# How does the diamagnetism of Dirac electrons change near band inversion?

## Question

I model Pb$_{1-x}$Sn$_x$Te by non-interacting electrons at zero temperature in $g$ isotropic valleys, each with

$$H=v\,\tau_x\,\boldsymbol\sigma\cdot(\mathbf p+e\mathbf A)+M\tau_z,\qquad M=M_0(1-x/x_c).$$

Here $\boldsymbol\sigma$ and $\boldsymbol\tau$ are Pauli matrices, $-e$ is the electron charge, and the gap is $2\Delta=2|M|$. My assumed parameters are $g$ = 4, $v$ = 6 × 10⁵ m/s, $M_0$ = 100 meV, $x_c$ = 0.4 and a cutoff $\Lambda$ = 1 eV. States below $-\Lambda$ are taken to contribute no response.

What is the non-oscillating weak-field susceptibility $\chi_m$ at $x$ = 0.3 and 0.38, first with the chemical potential $\mu$ in the gap, then with a hole density $n_h$ = 10¹⁸ cm⁻³? Does the electric susceptibility obey $\chi_m=-(v/c)^2\chi_e$ in the gap?

## Answer

I use SI units, with susceptibilities per valley. The field changes the grand potential per volume by $\delta\Omega=-\chi_mB^2/2\mu_0$.

**Landau levels.** For $B$ along $z$, squaring $H$ gives levels $\pm E$ with

$$E^2=\Delta^2+\xi^2+nb,\qquad \xi=\hbar vk_z,\qquad b=2e\hbar v^2B,$$

where $n=0,1,2,\dots$ has degeneracy $(2-\delta_{n0})\,eB/2\pi\hbar$ per area.

Each pair $\pm E$ contributes $-\max(E,|\mu|)-\mu$ to the grand potential. Impose the cutoff by subtracting the same expression at $\mu=-\Lambda$. Dropping a constant that multiplies the field-independent number of states,

$$\Omega=\frac{eB}{4\pi^2\hbar^2v}\int d\xi\sum_{n\ge0}(2-\delta_{n0})\,f(s+nb),$$

with $s=\Delta^2+\xi^2$ and $f(E^2)=\max(E,\Lambda)-\max(E,|\mu|)$.

**Weak field.** Take $b\ll\Delta^2$ in the gap, or $b\ll\mu^2-\Delta^2$ in a band. The Euler–Maclaurin formula gives the non-oscillating part of the sum:

$$\frac2b\int_s^\infty f(w)\,dw-\frac b6f'(s).$$

The first term's contribution to $\Omega$ is independent of $B$. In the second, $f'=-1/2E$ for $|\mu|<E<\Lambda$ and zero otherwise. Hence

$$\delta\Omega=\frac{e^2vB^2}{12\pi^2\hbar}L,\qquad L=\int_{\xi_F}^{\sqrt{\Lambda^2-\Delta^2}}\frac{d\xi}{\sqrt{\Delta^2+\xi^2}},$$

where $\xi_F=0$ in the gap and $\xi_F=\sqrt{\mu^2-\Delta^2}$ in a band. Integrating,

$$\boxed{\chi_m=-\frac{\mu_0e^2v}{6\pi^2\hbar}L,\qquad L=\ln\frac{\Lambda+\sqrt{\Lambda^2-\Delta^2}}{D}}$$

with $D=\Delta$ in the gap and $D=|\mu|+\sqrt{\mu^2-\Delta^2}$ in a band. The response is diamagnetic and independent of the sign of $M$. For $\Lambda\gg\Delta$, in Gaussian units, it reads $\chi_m=-(e^2v/6\pi^2\hbar c^2)\ln(2\Lambda/D)$.

**Numbers for the model.** The prefactor has units H·A²/J = 1, and $g\mu_0e^2v/6\pi^2\hbar$ = 1.24 × 10⁻⁵. With holes, $\xi_F=\hbar v(3\pi^2n_h/g)^{1/3}$ = 77.0 meV.

| $x$ | Filling | $\Delta$ (meV) | $D$ (meV) | $L$ | $g\chi_m$ |
|---|---|---|---|---|---|
| 0.3 | gap | 25 | 25 | 4.38 | −5.43 × 10⁻⁵ |
| 0.38 | gap | 5 | 5 | 5.99 | −7.43 × 10⁻⁵ |
| 0.3 | holes | 25 | 158 | 2.54 | −3.15 × 10⁻⁵ |
| 0.38 | holes | 5 | 154 | 2.56 | −3.18 × 10⁻⁵ |

As $x\to x_c$, the gap value diverges logarithmically. With holes, $L$ tends to $\ln(\Lambda/\xi_F)$ = 2.56.

**Electric response.** In the gap, second-order perturbation theory in a static field along $z$, at $B=0$, gives

$$\chi_e=\frac{2e^2}{\varepsilon_0}\int_{E<\Lambda}\frac{d^3k}{(2\pi)^3}\frac{\sum|z_{+-}|^2}{2E}.$$

The interband matrix elements, summed over both doubly degenerate bands, are $\sum|z_{+-}|^2=2\hbar^2v^2(1-\xi^2/E^2)/(2E)^2$. With $q=\hbar vk$, $E^2=\Delta^2+q^2$ and $u=\sqrt{1-\Delta^2/\Lambda^2}$,

$$\chi_e=\frac{e^2}{4\pi^2\varepsilon_0\hbar v}\int_0^{u\Lambda}\frac{q^2}{E^3}\left(1-\frac{q^2}{3E^2}\right)dq=\frac{e^2}{6\pi^2\varepsilon_0\hbar v}\left(L-u+\frac{u^3}{6}\right).$$

For $\Lambda\gg\Delta$ the last bracket becomes $L-5/6$. Since $\mu_0\varepsilon_0=1/c^2$, the relation $\chi_m=-(v/c)^2\chi_e$ holds **for the logarithmic term**, and therefore for changes with the gap, in which the constant cancels.

Between your two compositions, $g\chi_e$ rises from 11.0 to 16.0. Multiplying the change by $-(v/c)^2$ gives −2.00 × 10⁻⁵, matching the change in $g\chi_m$ of −2.00 × 10⁻⁵.

The tin fraction $x$ is varied through the band inversion at $x_c$ = 0.4 in the plot of $g\chi_m$, with $g$, $v$, $M_0$ and $\Lambda$ held fixed. With $\mu$ in the gap the weak-field diamagnetism diverges logarithmically from both sides, whereas $n_h$ = 10¹⁸ cm⁻³ leaves only a broad, shallow minimum in $g\chi_m$. The curve $-(v/c)^2g\chi_e$ follows the gap result with a nearly constant offset of 1.0 × 10⁻⁵, which comes from the $5/6$ in the electric response.

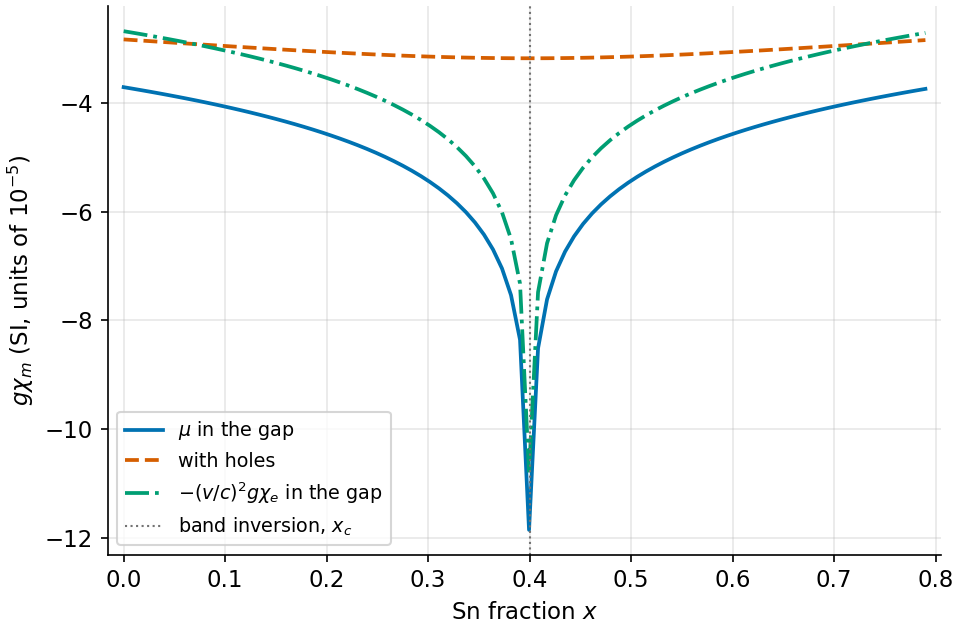

